\section*{End-evaporating \{311\} rods: exponential decay, its limits and its scaling}

\subsection*{1. The model and the central result}

Model a \{311\} defect in implanted silicon as a straight rod of fixed width and variable length $\ell$. It stores $\lambda$ silicon interstitials per unit length. Interstitials leave through the two ends, and the rod shortens at the total speed $v$. If each end recedes at $v_{\rm e}$, then $v=2v_{\rm e}$. The premises are that $v$ is the same for all rods, independent of length and constant in time, and that no new rods form.

Let $f(\ell,t)\,d\ell$ be the number of rods per unit wafer area with lengths between $\ell$ and $\ell+d\ell$. The initial lengths are exponentially distributed with mean $L_0$:
\begin{equation}
f(\ell,0)=\frac{N_0}{L_0}\,e^{-\ell/L_0},\qquad \ell>0 .
\label{init}
\end{equation}

\paragraph{Predict.} Short rods vanish first. Does the mean length of the survivors rise, fall or stay put?

A rod of length $\ell$ at time $t$ started with length $\ell+vt$. Hence
\begin{equation}
f(\ell,t)=f(\ell+vt,0)=e^{-vt/L_0}f(\ell,0).
\label{shift}
\end{equation}
The shift along the length axis has become a common factor. The shape of the distribution is preserved, so the mean stays at $L_0$: the loss of short rods balances the shortening of the others. Integration gives the number $N$ and the stored interstitials $S$ per unit area:
\begin{equation}
N=N_0e^{-t/\tau},\qquad S=\lambda L_0N=S_0e^{-t/\tau},\qquad \tau=\frac{L_0}{v},
\label{main}
\end{equation}
with $S_0=\lambda N_0L_0$.

For numbers, take a model silicon implant annealed at 670 $^\circ$C for $t_{\rm a}=$ 1800 s. The assumed parameters are $L_0=$ 20 nm, $v=$ 0.02 nm/s, $\lambda=$ 20 nm$^{-1}$ and $N_0=$ 0.001 nm$^{-2}$. Then $\tau=$ 1000 s and $S_0=$ 0.400 nm$^{-2}$. After the anneal a fraction 0.165 of the rods remains, and they hold 0.0661 nm$^{-2}$. All numerical results below belong to this model.

\subsection*{2. What dimensions can and cannot tell}

\paragraph{Predict.} The number $N$ can depend on $N_0$, $L_0$, $v$ and $t$. How many dimensionless groups do these four quantities form?

Their dimensions contain length and time, so there are two groups:
\begin{equation}
s=\frac{vt}{L_0},\qquad N_0L_0^2 .
\end{equation}
Dimensions alone do not remove the second group. The premises do: each rod shortens independently of the others, so $N$ is proportional to $N_0$. Therefore $N/N_0=\Phi(s)$ and $S/S_0=\Psi(s)$, where the two functions depend on the shape of the initial distribution.

One relation between them needs no particular shape. With $x=\ell+vt$,
\begin{equation}
S=\lambda\int_{vt}^{\infty}(x-vt)f(x,0)\,dx,
\qquad
\frac{dS}{dt}=-\lambda v\int_{vt}^{\infty}f(x,0)\,dx=-\lambda vN .
\label{rate}
\end{equation}
The boundary term vanishes because $x-vt=0$ at the lower limit. Each survivor releases $\lambda v$ interstitials per unit time.

\paragraph{Predict.} Suppose the mean length of the survivors is known to stay at $L_0$. Must the decay be exponential?

A constant mean gives $S=\lambda L_0N$. Equation (\ref{rate}) then becomes $dN/dt=-vN/L_0$, whose solution is exponential. Since $N(t)$ counts the rods with initial length above $vt$, the initial distribution must also be exponential. Under the stated shortening law, constant mean length and exponential initial lengths imply each other.

\subsection*{3. Short and long times}

The released amount per unit area is
\begin{equation}
Q=S_0-S=S_0\left(1-e^{-s}\right).
\end{equation}

\paragraph{Predict.} What are the two simplest curves that bound its behaviour, and where do they meet?

For $s\ll1$,
\begin{equation}
Q=S_0s\left(1-\frac{s}{2}+\frac{s^2}{6}-\cdots\right),
\label{early}
\end{equation}
and for $s\gg1$ the release approaches $S_0$ with the remainder $S_0e^{-s}$. The leading asymptotes $S_0s$ and $S_0$ meet at $s=1$, that is, at $t=\tau$. There the released fraction is $1-e^{-1}=$ 0.632.

The first correction also sets a working range for the linear law. A permitted relative deficit $p$ gives $s=2p$ to leading order. For $p=$ 10\% the time is 200 s. The full expression gives a deficit of 9.37\% at that time, the difference coming from the higher terms in (\ref{early}).

\subsection*{4. Initial length, speed and line density}

Now fix the anneal time and vary one parameter at a time.

\paragraph{Predict.} Double $L_0$ at fixed $N_0$, $v$ and $\lambda$. Does the early release double too?

Write the release in dimensional form:
\begin{equation}
Q=\lambda N_0L_0\left(1-e^{-vt/L_0}\right).
\label{release}
\end{equation}
For long rods, $L_0\gg vt$,
\begin{equation}
Q=\lambda N_0vt\left(1-\frac{vt}{2L_0}+\cdots\right).
\end{equation}
The leading term does not contain $L_0$: the number of ends matters, not the length of rod behind them. For short rods, $L_0\ll vt$, the release tends to the whole store $\lambda N_0L_0$. The relative correction $-e^{-vt/L_0}$ vanishes faster than any power of $L_0$. The crossover is at $L_0=vt$.

The table compares the release after $t_{\rm a}$ for the model length and for two further assumed lengths. The last three columns are in nm$^{-2}$.

\begin{center}
\begin{tabular}{cccc}
$L_0$ (nm) & $\lambda N_0L_0$ & $\lambda N_0vt_{\rm a}$ & $Q$\\ \hline
5 & 0.100 & 0.720 & 0.0999\\
20 & 0.400 & 0.720 & 0.334\\
500 & 10 & 0.720 & 0.695
\end{tabular}
\end{center}

The first row lies closer to the full store, the last row closer to the linear law.

The initial mean length $L_0$ is varied in the plot of the release $Q$ and its two asymptotes, with $t_{\rm a}=$ 1800 s, $v=$ 0.02 nm/s, $\lambda=$ 20 nm$^{-1}$ and $N_0=$ 0.001 nm$^{-2}$ held fixed. The release follows the whole store for short rods and levels off at the linear law for long ones. The asymptotes meet at $L_0=vt_{\rm a}=$ 36 nm, where the full result passes below their corner.

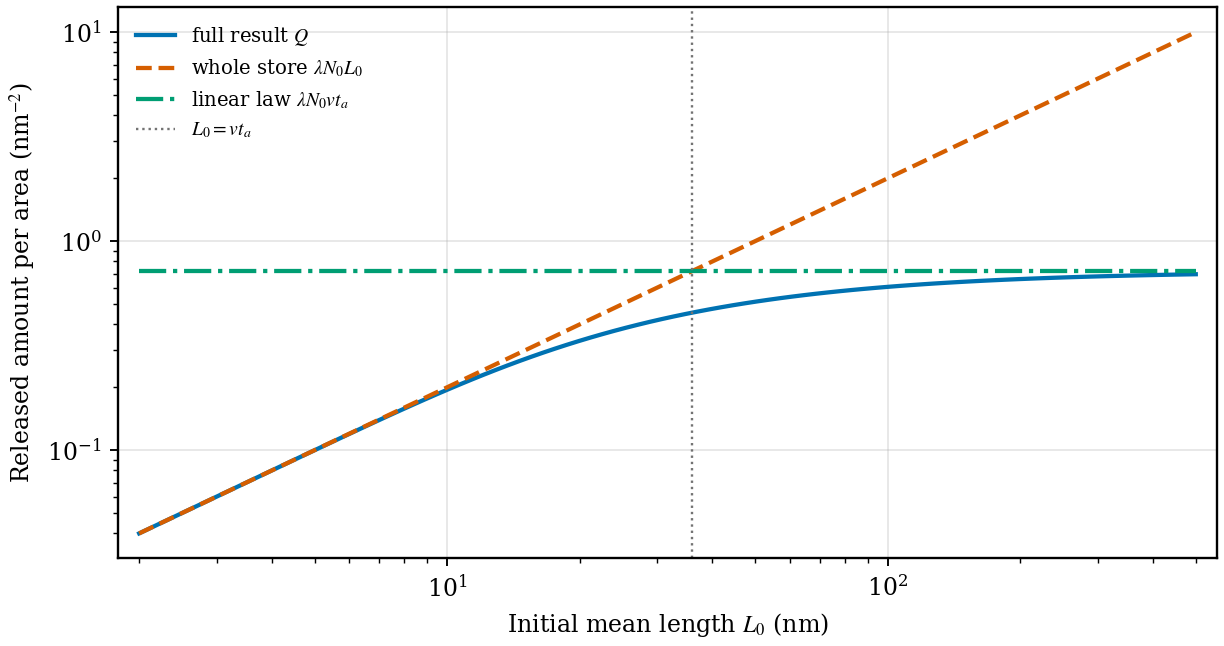

The speed enters (\ref{release}) through $vt$. A small $v$ gives the linear law, a large $v$ exhausts the store, and the crossover is at $v=L_0/t$. The density $N_0$ is a prefactor in both regimes and has no crossover.

\paragraph{Predict.} Is $\lambda$ a mere prefactor as well?

At fixed $v$ it is. Suppose instead that each end emits a fixed net number $a$ of interstitials per unit time. Then $v=2a/\lambda$ and
\begin{equation}
Q=\lambda N_0L_0\left[1-\exp\left(-\frac{2at}{\lambda L_0}\right)\right].
\end{equation}
For large $\lambda$ this becomes $2aN_0t\,[1-at/(\lambda L_0)+\cdots]$, whose leading term is independent of $\lambda$. For small $\lambda$ it tends to $\lambda N_0L_0$. The crossover is at $\lambda=2at/L_0$. The decay time is $\tau=\lambda L_0/(2a)$, so a denser rod lasts longer when its end emission is fixed.

\subsection*{5. A longest rod}

Cut the initial distribution off at a length $L_{\rm m}$ and keep its total number $N_0$. Here $L_0$ denotes the decay length in the exponential, no longer the mean. Define
\begin{equation}
m=\frac{L_{\rm m}}{L_0},\qquad r=m-s=\frac{L_{\rm m}-vt}{L_0}.
\end{equation}
Integrating the normalised distribution over the surviving initial lengths gives, for $0\le s<m$,
\begin{equation}
\frac{N}{N_0}=\frac{e^{r}-1}{e^{m}-1},\qquad
\frac{S}{S(0)}=\frac{e^{r}-1-r}{e^{m}-1-m}.
\label{cut}
\end{equation}

\paragraph{Predict.} What happens to the mean length as the last rods disappear?

The mean over the survivors is
\begin{equation}
\frac{\langle\ell\rangle}{L_0}=1-\frac{r}{e^{r}-1}.
\label{meancut}
\end{equation}
For $r\gg1$ it is $1-re^{-r}$ to leading correction: the old plateau. For $r\ll1$ it is $r/2-r^2/12$, because the remaining lengths are nearly uniformly distributed between zero and $rL_0$. The leading asymptotes $1$ and $r/2$ meet at $r=2$, or
\begin{equation}
t_{\rm m}=\frac{L_{\rm m}-2L_0}{v}.
\end{equation}
This crossover occurs at a positive time if $L_{\rm m}>2L_0$. With an assumed $L_{\rm m}=$ 150 nm it comes at 5500 s of continued annealing, when 0.354\% of the rods remain. The last rod vanishes at $L_{\rm m}/v=$ 7500 s.

Two limits of $m$ complete the picture. For $m\gg1$ at fixed $s$,
\begin{equation}
\frac{N}{N_0}=e^{-s}\left[1-e^{-m}(e^{s}-1)+\cdots\right].
\end{equation}
For $m\ll1$ at fixed $q=s/m=vt/L_{\rm m}$, expansion of (\ref{cut}) gives
\begin{equation}
\frac{N}{N_0}=(1-q)\left(1-\frac{mq}{2}+\cdots\right),\quad
\frac{S}{S(0)}=(1-q)^2\left(1-\frac{mq}{3}+\cdots\right).
\end{equation}
Number and store now follow different laws, linear and quadratic, since the mean length shrinks with time.

\subsection*{6. A shortest rod}

Next let a rod dissolve at once when it reaches a length $\ell_{\rm c}$. There is no upper cutoff here, and $L_0$ is again the initial mean. Take
\begin{equation}
f(\ell,0)=\frac{N_0}{b}\,e^{-(\ell-\ell_{\rm c})/b},\qquad \ell>\ell_{\rm c},\qquad b=L_0-\ell_{\rm c}.
\end{equation}

\paragraph{Predict.} Does this sudden loss spoil the exponential?

It does not. The shift by $vt$ again produces a common factor, now $e^{-vt/b}$. Number and store share the decay time
\begin{equation}
\tau_{\rm c}=\frac{L_0-\ell_{\rm c}}{v}=\frac{L_0}{v}\left(1-\frac{\ell_{\rm c}}{L_0}\right),
\end{equation}
and the mean length remains $L_0$. The correction is linear in $\ell_{\rm c}$, with no higher terms. The release rate splits into two parts:
\begin{equation}
-\frac{dS}{dt}=\lambda vN+\lambda\ell_{\rm c}\frac{vN}{b}.
\end{equation}
The first is evaporation from the ends, the second the final collapse. Their shares are $1-\ell_{\rm c}/L_0$ and $\ell_{\rm c}/L_0$, equal at $\ell_{\rm c}=L_0/2$. As $\ell_{\rm c}\to0$ evaporation supplies the whole release; as $\ell_{\rm c}\to L_0$ collapse does, and $\tau_{\rm c}$ tends to zero. An assumed $\ell_{\rm c}=$ 4 nm gives $\tau_{\rm c}=$ 800 s and a collapse share of 20\%.

\subsection*{7. A spread of speeds}

Return to (\ref{init}), without cutoffs, but let each rod keep its own speed $u\bar v$, independent of its initial length. Let $u$ have a gamma distribution with mean 1 and variance $\varepsilon$, and set $s=\bar vt/L_0$. A group with given $u$ decays as $e^{-us}$. Averaging gives
\begin{equation}
\frac{N}{N_0}=\int_0^\infty
\frac{u^{1/\varepsilon-1}e^{-u/\varepsilon}}{\Gamma(1/\varepsilon)\,\varepsilon^{1/\varepsilon}}\,e^{-us}\,du
=(1+\varepsilon s)^{-1/\varepsilon}.
\label{spread}
\end{equation}

\paragraph{Predict.} The decay is no longer exponential in time. Does the mean length still stay constant?

It does. Every speed group keeps the length dependence $e^{-\ell/L_0}$, so their sum keeps it too, and $S=\lambda L_0N$ still holds. A constant mean length therefore does not prove a common speed. The survivors are slower on average: their mean speed is $\bar v/(1+\varepsilon s)$.

For $\varepsilon s\ll1$,
\begin{equation}
\ln\frac{N}{N_0}=-s+\frac{\varepsilon s^2}{2}-\frac{\varepsilon^2s^3}{3}+\cdots .
\end{equation}
For $\varepsilon^2s\gg1$ and $\varepsilon s\gg1$,
\begin{equation}
\frac{N}{N_0}=(\varepsilon s)^{-1/\varepsilon}\left(1-\frac{1}{\varepsilon^2s}+\cdots\right).
\end{equation}
For $\varepsilon<1/2$ three scales appear in order. At $s=\sqrt{2/\varepsilon}$ the quadratic term in the logarithm reaches one. At $s=1/\varepsilon$ the relative decay rate has halved. At $s=1/\varepsilon^2$ the correction to the power law reaches one in size. With an assumed $\varepsilon=$ 0.04 these scales are 7.07, 25 and 625. At the first of them the number exceeds $N_0e^{-s}$ by a factor 2.33.

At fixed $s$ and $\varepsilon\to\infty$, equation (\ref{spread}) gives $N/N_0=1-\ln(\varepsilon s)/\varepsilon+\cdots$: most of the distribution then lies near zero speed.

\subsection*{8. Temperature}

Let the common speed follow $v\propto e^{-E/k_{\rm B}T}$, with an assumed activation energy $E=$ 3.7 eV. Keep the initial distribution fixed. With $T_1$ the absolute anneal temperature and $\tau_1$ the decay time there,
\begin{equation}
\ln\frac{\tau(T)}{\tau_1}=\frac{E}{k_{\rm B}}\left(\frac1T-\frac1{T_1}\right)
=-\frac{\delta}{\Delta}+\frac{\delta^2}{T_1\Delta}-\cdots,
\quad \Delta=\frac{k_{\rm B}T_1^2}{E},
\end{equation}
where $\delta=T-T_1$ and $|\delta|\ll T_1$. The scale $\Delta$ is 20.7 K. For $|\delta|\ll\Delta$ and $\Delta\ll T_1$ the decay time changes by the small relative amount $-\delta/\Delta$.

\paragraph{Predict.} At what temperature does the crossover $s=1$ coincide with the end of the anneal?

Setting $\tau(T_*)=t_{\rm a}$ gives
\begin{equation}
T_*=\frac{T_1}{1+\eta},\qquad \eta=\frac{\Delta}{T_1}\ln\frac{t_{\rm a}}{\tau_1}.
\end{equation}
For $|\eta|\ll1$, $T_*=T_1(1-\eta+\eta^2-\cdots)$. The model value is 658.0 $^\circ$C. Well below $T_*$ the release is linear in time and carries the full activation energy $E$. Well above it the store is exhausted and the release no longer depends on temperature.

\subsection*{9. The crossovers together}

The entries refer to the same anneal time $t_{\rm a}$, except the first, which gives the crossover time itself, and the shortest-rod entry, which does not depend on time. Each row changes one parameter or premise of the basic model.

\begin{center}
\begin{tabular}{lll}
Parameter & Crossover & Model value\\ \hline
time & $L_0/v$ & 1000 s\\
initial length & $vt_{\rm a}$ & 36 nm\\
speed & $L_0/t_{\rm a}$ & 0.0111 nm/s\\
line density, fixed $a$ & $2at_{\rm a}/L_0$ & 36 nm$^{-1}$\\
longest rod & $vt_{\rm a}+2L_0$ & 76 nm\\
shortest rod & $L_0/2$ & 10 nm\\
speed variance & $L_0/(\bar vt_{\rm a})$ & 0.556\\
temperature & $T_1/(1+\eta)$ & 658.0 $^\circ$C
\end{tabular}
\end{center}

\paragraph{Predict.} Double both $v$ and $L_0$ in the basic model, at fixed $N_0$ and $\lambda$. Which measurements reveal the change?

The ratio $L_0/v$ is unchanged, so the curves $N(t)$ and $S(t)/S_0$ are unchanged. The mean length and the absolute store both double. A count of rods against time determines $\tau$; a length measurement, or the absolute store with known $\lambda$ and $N_0$, then gives the speed $v=L_0/\tau$.